\paragraph{The result to be annotated.} A foreign atom A enters silicon as a mobile interstitial $\mathrm{A_i}$ and becomes substitutional, $\mathrm{A_s}$, by kicking out a silicon atom. In a region without exchange with the surfaces, dislocations absorb the self-interstitials I thus made. Let $C_s$ and $C_I$ be the concentrations of $\mathrm{A_s}$ and I, let the superscript eq mark equilibrium at the annealing temperature, and let $k^2$ be the sink strength and $D_I$ the diffusivity of I. The filling $y=C_s/C_s^{\rm eq}$ then obeys
\begin{equation}
-y-\ln(1-y)=Kt,\qquad K=\frac{k^2D_IC_I^{\rm eq}}{C_s^{\rm eq}} .
\label{result}
\end{equation}
It starts as the square root of time and approaches 1 exponentially. The comments below supply the steps.

\paragraph{Comment 1, on the premises.} The derivation uses these conditions.
\begin{enumerate}
\item The temperature is constant. The solution is dilute, and the equilibrium constant of the kick-out reaction does not change during filling.
\item The crystal contains no A before $t=0$, and $C_I=C_I^{\rm eq}$ there. From $t=0$ onward the supply of $\mathrm{A_i}$ holds its concentration $C_i$ at $C_i^{\rm eq}$.
\item The kick-out reaction is so fast that it stays in local equilibrium while the sinks act. Vacancies take no part.
\item The concentrations are averages over many dislocations and are uniform in the region. The sink strength $k^2$, with the dimension of an inverse area, is constant.
\item The ratio $\varepsilon=C_I^{\rm eq}/C_s^{\rm eq}$ is small. It is kept finite at first, and its limit $\varepsilon\to0$ is taken at the end.
\end{enumerate}

\paragraph{Comment 2, on the self-interstitial supersaturation.} The reaction is
\begin{equation}
\mathrm{A_i}\rightleftharpoons \mathrm{A_s}+\mathrm{I}.
\end{equation}
The law of mass action holds for the actual concentrations and for the equilibrium ones with the same constant:
\begin{equation}
\frac{C_sC_I}{C_i}=\frac{C_s^{\rm eq}C_I^{\rm eq}}{C_i^{\rm eq}} .
\end{equation}
With $C_i=C_i^{\rm eq}$ the denominators cancel, so that
\begin{equation}
\frac{C_I}{C_I^{\rm eq}}=\frac{C_s^{\rm eq}}{C_s}=\frac1y .
\label{super}
\end{equation}
A crystal filled to one half therefore holds twice the equilibrium concentration of self-interstitials. This excess restrains further kick-out, and filling can proceed as fast as the excess is removed.

\paragraph{Comment 3, on the sink term.} Dislocations absorb self-interstitials at the rate $k^2D_IC_I$ per volume, which defines $k^2$. They also emit them, at a rate taken as independent of $C_I$. At $C_I=C_I^{\rm eq}$ absorption and emission must balance, so the emission rate is $k^2D_IC_I^{\rm eq}$. The net loss is
\begin{equation}
k^2D_I\,(C_I-C_I^{\rm eq}).
\end{equation}
The subtraction is what lets the filling end at $y=1$: by \eqref{super} the net loss vanishes there.

\paragraph{Comment 4, on the balance and its sign.} Let $r$ be the net number of kick-out events per volume and time. Each event makes one $\mathrm{A_s}$ and one I, hence
\begin{equation}
\frac{dC_s}{dt}=r,\qquad
\frac{dC_I}{dt}=r-k^2D_I(C_I-C_I^{\rm eq}).
\end{equation}
No value of $r$ is known in advance, because in local equilibrium $r$ is whatever keeps \eqref{super} true. Subtracting the second equation from the first removes it:
\begin{equation}
\frac{d}{dt}(C_s-C_I)=k^2D_I(C_I-C_I^{\rm eq}).
\label{balance}
\end{equation}
The difference appears, and not the sum, because $\mathrm{A_s}$ and I stand on the same side of the reaction. The silicon atoms displaced by A are either still present as extra self-interstitials or have gone to a dislocation. The interstitial $\mathrm{A_i}$ needs no separate balance: its concentration is constant, so its supply equals $r$.

\paragraph{Comment 5, on the apparent infinity at the start.} Setting $y=0$ in \eqref{super} would demand an infinite $C_I$. The initial state has no A and is not yet in local equilibrium with the newly supplied $\mathrm{A_i}$. The fast reaction first brings it there, before the sinks have removed anything. During this burst the difference $C_s-C_I$ keeps its initial value $-C_I^{\rm eq}$. With \eqref{super}, and after division by $C_s^{\rm eq}$, the filling $y_0$ after the burst satisfies
\begin{equation}
y_0-\frac{\varepsilon}{y_0}=-\varepsilon
\quad\Longrightarrow\quad
y_0^2=\varepsilon(1-y_0).
\label{burst}
\end{equation}
The two roots of this quadratic have the product $-\varepsilon$, so one of them is positive:
\begin{equation}
y_0=\frac{-\varepsilon+\sqrt{\varepsilon^2+4\varepsilon}}{2}.
\end{equation}
From \eqref{burst}, $0<y_0<\sqrt{\varepsilon}$, and $y_0/\sqrt\varepsilon=\sqrt{1-y_0}\to1$ as $\varepsilon\to0$. The supersaturation starts at the finite value $1/y_0$.

\paragraph{Comment 6, on the rate equation.} Insert $C_s=C_s^{\rm eq}y$ and $C_I=C_I^{\rm eq}/y$ in \eqref{balance}. The left side becomes
\begin{equation}
\frac{d}{dt}\left(C_s^{\rm eq}y-\frac{C_I^{\rm eq}}{y}\right)
=C_s^{\rm eq}\left(1+\frac{\varepsilon}{y^2}\right)\frac{dy}{dt}.
\end{equation}
Division by $C_s^{\rm eq}$ gives
\begin{equation}
\left(1+\frac{\varepsilon}{y^2}\right)\frac{dy}{dt}=K\,\frac{1-y}{y}.
\label{rate}
\end{equation}
The term $\varepsilon/y^2$ describes storage of self-interstitials in the crystal. It comes with a plus sign: as $y$ rises, $C_I$ falls, and the sinks must take up this stored excess in addition to the newly made self-interstitials. For $y_0\le y<1$ the right side is positive, so $y$ rises.

\paragraph{Comment 7, on the integration.} Separate the variables in \eqref{rate}:
\begin{equation}
K\,dt=\left[\frac{y}{1-y}+\frac{\varepsilon}{y(1-y)}\right]dy .
\end{equation}
The two fractions split as
\begin{equation}
\frac{y}{1-y}=-1+\frac1{1-y},\qquad
\frac1{y(1-y)}=\frac1y+\frac1{1-y}.
\end{equation}
Write $f(y)=-y-\ln(1-y)$. Integration from $y_0$ at $t=0$ yields
\begin{equation}
Kt=f(y)-f(y_0)+\varepsilon\left[\ln\frac{y}{1-y}-\ln\frac{y_0}{1-y_0}\right].
\label{full}
\end{equation}
This holds for finite $\varepsilon$ under premises 1 to 4.

\paragraph{Comment 8, on dropping the storage.} Hold $y$ fixed between 0 and 1 and let $\varepsilon\to0$. Then $y_0\to0$ and $f(y_0)\to0$. The term $\varepsilon\ln[y/(1-y)]$ vanishes because its logarithm is fixed. For the remaining term, \eqref{burst} gives $y_0/(1-y_0)=\varepsilon/y_0$, so
\begin{equation}
\varepsilon\ln\frac{y_0}{1-y_0}=\varepsilon\ln\frac{\varepsilon}{y_0}
=\varepsilon\left[\tfrac12\ln\varepsilon-\ln\frac{y_0}{\sqrt\varepsilon}\right]\to0 ,
\end{equation}
since $\varepsilon\ln\varepsilon\to0$ and $y_0/\sqrt\varepsilon\to1$. What is left of \eqref{full} is $f(y)=Kt$, which is \eqref{result}. In this limit $D_I$ and $C_I^{\rm eq}$ enter through their product alone.

\paragraph{Comment 9, on solving for the filling.} The derivative $f'(y)=y/(1-y)$ is positive for $0<y<1$, while $f(0)=0$ and $f\to\infty$ as $y\to1$. Each $t\ge0$ thus has one filling. To isolate it, put $u=1-y$. Then \eqref{result} reads $u-1-\ln u=Kt$, and exponentiation gives
\begin{equation}
(-u)\,e^{-u}=-e^{-1-Kt}.
\end{equation}
The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$. Because $-1\le-u<0$, the principal branch $W_0$ applies:
\begin{equation}
y=1+W_0\!\left(-e^{-1-Kt}\right).
\label{lambert}
\end{equation}
The time to half filling follows directly from \eqref{result}:
\begin{equation}
t_{1/2}=\frac{\ln2-\tfrac12}{K}.
\end{equation}

\paragraph{Comment 10, on the square root.} For $0\le y<1$ the logarithm has the series
\begin{equation}
f(y)=\frac{y^2}{2}+\frac{y^3}{3}+\frac{y^4}{4}+\cdots .
\end{equation}
The linear terms have cancelled, and this produces the square root. With $s=\sqrt{2Kt}$, try $y=s+as^2+\cdots$. The terms in $s^3$ of $f(y)=s^2/2$ require $a+\frac13=0$, hence
\begin{equation}
y=s-\frac{s^2}{3}+O(s^3),\qquad
C_s\simeq\sqrt{2k^2D_IC_I^{\rm eq}C_s^{\rm eq}\,t}.
\label{early}
\end{equation}
All terms of the series for $f$ are positive, so $y^2/2<Kt$ for $t>0$: the bare square root overestimates the filling.

The physical cause lies in \eqref{super}. At small $y$ the supersaturation is $1/y$, the sinks work at a rate proportional to it, and $y\,dy/dt=K$ integrates to $y^2=2Kt$.

The order of the limits matters here. Equation \eqref{early} takes $\varepsilon\to0$ first and $t\to0$ afterwards, and its slope diverges at $t=0$. With finite $\varepsilon$, \eqref{rate} and \eqref{burst} give a finite initial slope,
\begin{equation}
\left.\frac{dy}{dt}\right|_{t=0}=K\,\frac{(1-y_0)^2}{y_0(2-y_0)} .
\end{equation}

\paragraph{Comment 11, on the exponential end and its prefactor.} Rewrite \eqref{result} as
\begin{equation}
1-y=e^{-y}\,e^{-Kt}.
\end{equation}
As $t\to\infty$, $y\to1$ and the first factor tends to $e^{-1}$, so
\begin{equation}
1-y\simeq e^{-1-Kt}.
\label{late}
\end{equation}
A process with the constant relative rate $K$ from an empty start would leave the deficit $e^{-Kt}$. The additional factor $1/e$ arises because the relative rate, which is $K/y$ by \eqref{rate} with $\varepsilon\to0$, exceeds $K$ throughout the filling.

The filling $y$ from \eqref{lambert}, in the limit $\varepsilon\to0$, is plotted against $s=\sqrt{2Kt}$ together with its early and late forms, so that the square-root law appears as the straight line $y=s$. The full result leaves the origin along this line, bends below it, and then approaches the late form \eqref{late} from below.

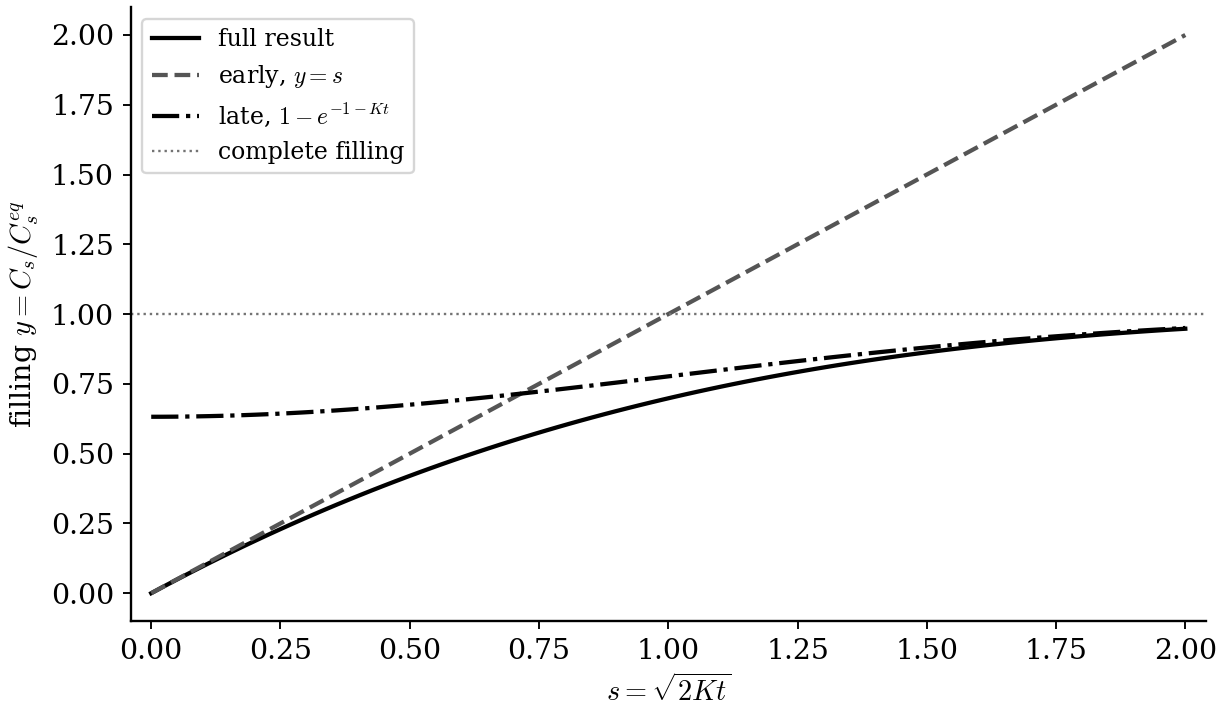

\paragraph{Comment 12, on the words ``without exchange with the surfaces''.} Premise 4 excludes gradients. A length scale for it follows from restoring diffusion along one coordinate $x$, with $C_i$ still held at $C_i^{\rm eq}$. The balance of I gains the term $D_I\partial^2C_I/\partial x^2$, and \eqref{rate} becomes
\begin{equation}
\left(1+\frac{\varepsilon}{y^2}\right)\frac{\partial y}{\partial t}
=K\,\frac{1-y}{y}-\varepsilon D_I\frac{\partial^2}{\partial x^2}\frac1y .
\end{equation}
Add a small localized disturbance $\eta(x,t)$ to the uniform solution $y(t)$. To first order $1/(y+\eta)=1/y-\eta/y^2$, and therefore
\begin{equation}
\frac{\partial\eta}{\partial t}=\tilde D\,\frac{\partial^2\eta}{\partial x^2}+b\,\eta,
\qquad \tilde D=\frac{\varepsilon D_I}{y^2+\varepsilon},
\end{equation}
where $b$ depends on time but not on $x$. Let $M_0=\int\eta\,dx$ and $M_2=\int x^2\eta\,dx$. Partial integration gives $\dot M_0=bM_0$ and $\dot M_2=2\tilde DM_0+bM_2$, so the variance $\sigma^2=M_2/M_0$ grows at the rate $2\tilde D$. Here $M_0\ne0$ is assumed. Replace $dt$ by $dy$ with \eqref{rate}. The storage factors cancel, and for a disturbance of zero width at $t=0$
\begin{equation}
\sigma^2=\frac{2}{k^2}\int_{y_0}^{y}\frac{dy'}{y'(1-y')}
=\frac{2}{k^2}\ln\frac{y(1-y_0)}{y_0(1-y)} .
\label{width}
\end{equation}
The reach of a small disturbance is thus set by $1/k$ and a logarithm. The logarithm grows without bound as $\varepsilon\to0$, so the storage that drops out of the filling law must be kept in this length.

\paragraph{Comment 13, a numerical illustration.} Consider a model of zinc in deformed silicon at 1000~$^\circ$C, in which zinc is taken to obey the premises above. All material parameters of the model are assumed: $k^2=$ 0.1~$\mu$m$^{-2}$ for the dislocations, $D_I=$ 100~$\mu$m$^2$/s, $C_I^{\rm eq}=$ 5~$\mu$m$^{-3}$ and $C_s^{\rm eq}=$ 10000~$\mu$m$^{-3}$. They give $\varepsilon=$ 0.0005, a filling after the burst of $y_0=$ 0.0221, and a time constant $1/K=$ 200~s. Half filling takes 38.6~s by \eqref{result}.

The table compares the filling from \eqref{lambert} with the one from \eqref{full}, which includes storage. The last column is the supersaturation $1/y$ that belongs to \eqref{lambert}.

\begin{center}
\begin{tabular}{ccccc}
$t$ (s) & $Kt$ & $y$ without storage & $y$ with storage & $C_I/C_I^{\rm eq}$\\
\hline
10 & 0.0500 & 0.284 & 0.281 & 3.52\\
100 & 0.500 & 0.698 & 0.697 & 1.43\\
600 & 3 & 0.981 & 0.981 & 1.02
\end{tabular}
\end{center}

At each of the three times the two fillings differ by less than 0.01. At the first time the bare square root gives 0.316, above the filling in the table, as Comment 10 requires. At the last time the deficit $1-y$ is 0.0187 from \eqref{lambert} and 0.0183 from \eqref{late}.

By the last time a small disturbance has spread to the width $\sigma=$ 12.4~$\mu$m according to \eqref{width}, evaluated with the filling that includes storage. The region is placed at a depth of 200~$\mu$m, more than ten such widths from the surface. That the surface itself causes no gradient there remains premise 4, since \eqref{width} was derived for small disturbances. Under this premise the dislocations fill the model crystal to 98.1\% of $C_s^{\rm eq}$ in 600~s. Doubling $k^2$ at fixed values of the other parameters would halve the time to this filling, because \eqref{result} contains $k^2$ and $t$ as a product.